# How the fractional-spin error of hydrogen responds to change

**Lecturer:** Take one electron bound to a fixed nucleus of charge $Z$, nonrelativistic and in atomic units. Its two 1s spin states are degenerate at $-Z^2/2$. Mix them so that the density $n$ divides as

$$n_\uparrow=(\tfrac12+g)\,n,\qquad n_\downarrow=(\tfrac12-g)\,n,\qquad |g|\le\tfrac12 .$$

We use local spin density (LSD) exchange without a correlation term, and compare it with Hartree-Fock (HF). Starting from hydrogen, how does the error respond when we change the spin, the nuclear charge, the orbital size or the exchange formula?

**Student:** Error against what? Why should a fractional spin have a definite energy?

**Lecturer:** Define the energy functional as the lowest expectation value of the Hamiltonian among all $N$-electron ensembles with the given spin densities. A mixture of degenerate ground states with weights $w_i$ has energy $\sum_i w_iE(N)=E(N)$, and by the variational principle no ensemble lies lower. The functional therefore equals $E(N)$ for every such mixture. This is the **fractional-spin constancy condition**. For an approximate energy $E(g)$ of our atom, define the **static correlation error** as

$$\Delta(g)=E(g)-E(\tfrac12).$$

**Student:** Then I need $E(g)$.

**Lecturer:** Give both spins the orbital $\phi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$, with $n=\phi^2$, and call it *frozen* when $\zeta=Z$. The kinetic and nuclear terms sum to $\zeta^2/2-Z\zeta$. The electron number inside radius $r$ is $Q=1-e^{-2\zeta r}(1+2\zeta r+2\zeta^2r^2)$, so

$$J=\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'=2\int_0^\infty 4\pi r\,nQ\,dr=\frac{5\zeta}{8}.$$

The Hartree energy is $J/2$ for every $g$. With $\int n^{4/3}d^3r=27\zeta/(64\pi^{1/3})$, the two exchange energies are

$$E_x^{\rm LSD}=-\frac34\Big(\frac6\pi\Big)^{1/3}\int\big(n_\uparrow^{4/3}+n_\downarrow^{4/3}\big)\,d^3r=-A\zeta\,s(g),$$

$$E_x^{\rm HF}=-\frac J2\Big[(\tfrac12+g)^2+(\tfrac12-g)^2\Big].$$

Here $s(g)=(\tfrac12+g)^{4/3}+(\tfrac12-g)^{4/3}$, and $A=\tfrac{81}{256}(6/\pi^2)^{1/3}$ equals 0.2680. Both total energies take the form

$$E=\frac{\zeta^2}{2}-Z\zeta+b(g)\,\zeta,$$

$$b_{\rm LSD}=\tfrac{5}{16}-A\,s(g),\qquad b_{\rm HF}=\tfrac58\big(\tfrac14-g^2\big).$$

## Change 1: equalise the spins

**Student:** HF gives the right energy at $g=\tfrac12$ and at $g=-\tfrac12$. How can mixing two right answers give a wrong one?

**Lecturer:** We insert the averaged occupations into a nonlinear formula. Exchange is negative, and an occupation between zero and one shrinks when raised to a power above one. Dividing the electron between the spins thus loses exchange while the Hartree energy stays fixed, so predict $\Delta>0$. Both spin factors are even and convex in $g$, which puts the largest error at $g=0$.

There HF loses half its exchange. LSD keeps the fraction $s(0)=2^{-1/3}$ and loses about a fifth, from a smaller starting magnitude, so predict a smaller error. With frozen orbitals,

$$\Delta_{\rm HF}=J\big(\tfrac14-g^2\big),\qquad \Delta_{\rm LSD}=AZ\,[1-s(g)].$$

For hydrogen:

| $g$ | $\Delta_{\rm LSD}$ (eV) | $\Delta_{\rm HF}$ (eV) |
|---|---|---|
| 1/2 | 0 | 0 |
| 1/4 | 1.17 | 3.19 |
| 0 | 1.50 | 4.25 |

**Student:** But LSD already misses $-\tfrac12$ at full polarisation.

**Lecturer:** It lies too high by $b_{\rm LSD}(\tfrac12)$ hartree, or 1.21 eV. That is the self-interaction error of the polarised atom. The total error at fractional spin is this offset plus $\Delta$.

## Change 2: raise the nuclear charge

**Student:** A larger $Z$ makes the nucleus dominate. Shouldn't the error shrink?

**Lecturer:** The frozen orbital contracts as $1/Z$, and both Hartree and exchange energies scale as an inverse length. Predict that $\Delta$ grows as $Z$, while its ratio to the binding energy $Z^2/2$ falls as $1/Z$. Indeed,

$$\Delta_{\rm LSD}(0)=AZ\,(1-2^{-1/3}).$$

From H to Li²⁺, with $Z$ = 3, the error rises from 1.50 eV to 4.51 eV. Its share of the binding energy falls from 11.1 % to 3.69 %.

## Change 3: let the orbital relax

**Student:** Optimising $\zeta$ lowers both LSD energies. How can you predict the sign for their difference?

**Lecturer:** The term $b\zeta$ with $b>0$ penalises a compact orbital, so the orbital expands. The curvature of $E$ in $\zeta$ is the same for every $g$, so the state with the larger $b$ gains more. Since $b(0)>b(\tfrac12)>0$, predict that $\Delta(0)$ decreases.

For $b<Z$ the minimum lies at $\zeta=Z-b$, with $E=-(Z-b)^2/2$. Call this orbital *scaled*. Writing $b_0=b(0)$ and $b_1=b(\tfrac12)$,

$$\Delta(0)=(b_0-b_1)\Big(Z-\frac{b_0+b_1}{2}\Big).$$

This is the frozen value minus $(b_0^2-b_1^2)/2$, a reduction independent of $Z$. For hydrogen in LSD, $\zeta$ becomes 0.956 when polarised and 0.900 when unpolarised. The error drops by 0.109 eV, to 1.40 eV.

**Student:** Could scaling remove it altogether?

**Lecturer:** No: both factors are positive whenever $b_1<b_0<Z$.

## Change 4: repair the self-interaction

**Student:** Then return to frozen hydrogen and strengthen LSD exchange until the polarised atom comes out right. Won't that help?

**Lecturer:** Equalising the spins loses a fixed fraction of the exchange, so predict that stronger exchange increases $\Delta$. The required multiplier is $(J/2)/A$, or 1.17, and it raises $\Delta(0)$ from 1.50 eV to 1.75 eV.

**Student:** Then I replace a fraction $a$ of LSD exchange by HF exchange instead.

**Lecturer:** At fixed orbital the energy is linear in $a$. The offset should move toward the HF value of zero, and $\Delta(0)$ toward the larger HF value:

$$\Delta_a(0)=(1-a)\,A\,(1-2^{-1/3})+\tfrac5{32}\,a .$$

For an assumed $a$ = 0.25, the offset falls from 1.21 eV to 0.907 eV, while the static correlation error rises to 2.19 eV.

**Student:** Is it a coincidence that both repairs raise it?

**Lecturer:** Suppose each spin contributes exchange proportional to its occupation to the power $p$, and the Hartree energy is cancelled at full polarisation. Then

$$\Delta(0)=\frac J2\,\big(1-2^{1-p}\big),$$

which is positive for every $p>1$. Strengthened LSD has $p=\tfrac43$ and HF has $p=2$. Within this family, constancy requires $p=1$.

The plot below shows $\Delta(g)$, which is even in $g$, for frozen hydrogen with LSD, LSD strengthened by the factor 1.17, the mixture with $a$ = 0.25, and HF. Constancy demands zero throughout, yet every curve rises from zero at full polarisation to a maximum at $g=0$. Both repairs lie above plain LSD at every fractional spin, and HF lies highest.

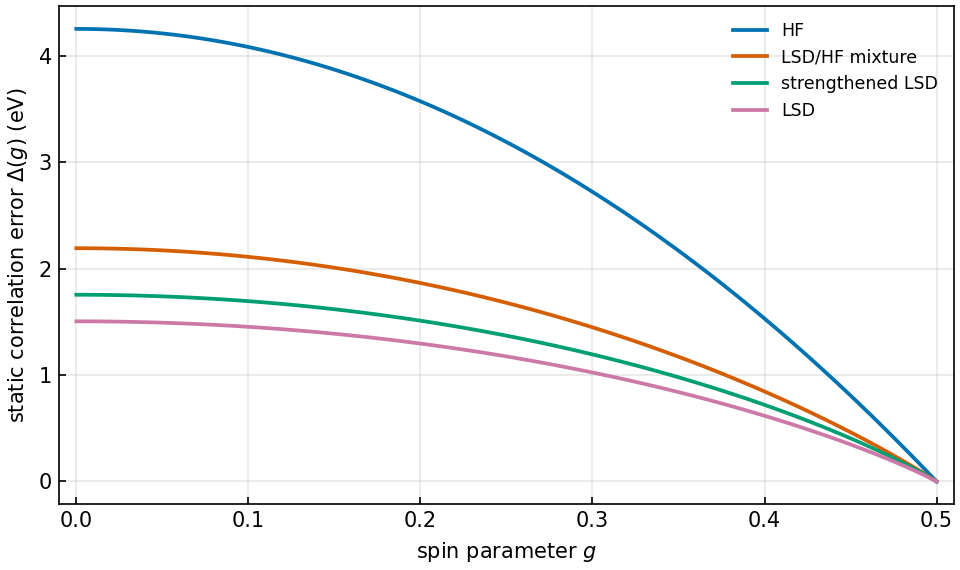

## Change 5: add a second atom far away

**Student:** Why should a molecule in a pure state care about my ensemble?

**Lecturer:** Take restricted H₂, with both electrons in $(\phi_1+\phi_2)/\sqrt2$, where $\phi_1$ and $\phi_2$ are our orbitals on the two nuclei. Let the separation go to infinity, so that their overlap vanishes. Each atom carries half an electron of each spin, which is $g=0$. Predict a limit lying $2\Delta(0)$ above two polarised atoms.

In LSD, exchange is local and the electrostatic interaction between the neutral atoms vanishes, so the energy tends to $2E(0)$. In HF, the two electrons share an atom with probability $\tfrac12$, so their repulsion tends to $J/2=2\times J/4$ and

$$E_{\rm H_2}\to\zeta^2-2\zeta+\tfrac{5}{16}\,\zeta ,$$

again $2E(0)$. With the frozen orbital this lies $J/2$ = 0.3125 hartree above the $-1$ hartree of two hydrogen atoms. With the scaled orbital, $\zeta=27/32$ and the limit is $-(27/32)^2$ hartree.

| Exchange, orbital | Limit (hartree) | $2\Delta(0)$ (eV) | Excess over $-1$ hartree (eV) |
|---|---|---|---|
| LSD, frozen | −0.8005 | 3.01 | 5.43 |
| LSD, scaled | −0.8104 | 2.79 | 5.16 |
| HF, frozen | −0.6875 | 8.50 | 8.50 |
| HF, scaled | −0.7119 | 7.84 | 7.84 |

**Student:** I can remove $2\Delta(0)$ by putting spin up on one atom and spin down on the other.

**Lecturer:** You then have $g=\pm\tfrac12$ on the atoms, whereas a singlet has $n_\uparrow=n_\downarrow$ everywhere. A functional obeying the constancy condition gives both arrangements the same energy at infinite separation. In LSD exchange and in HF, keeping the singlet's spin densities costs $2\Delta(0)$.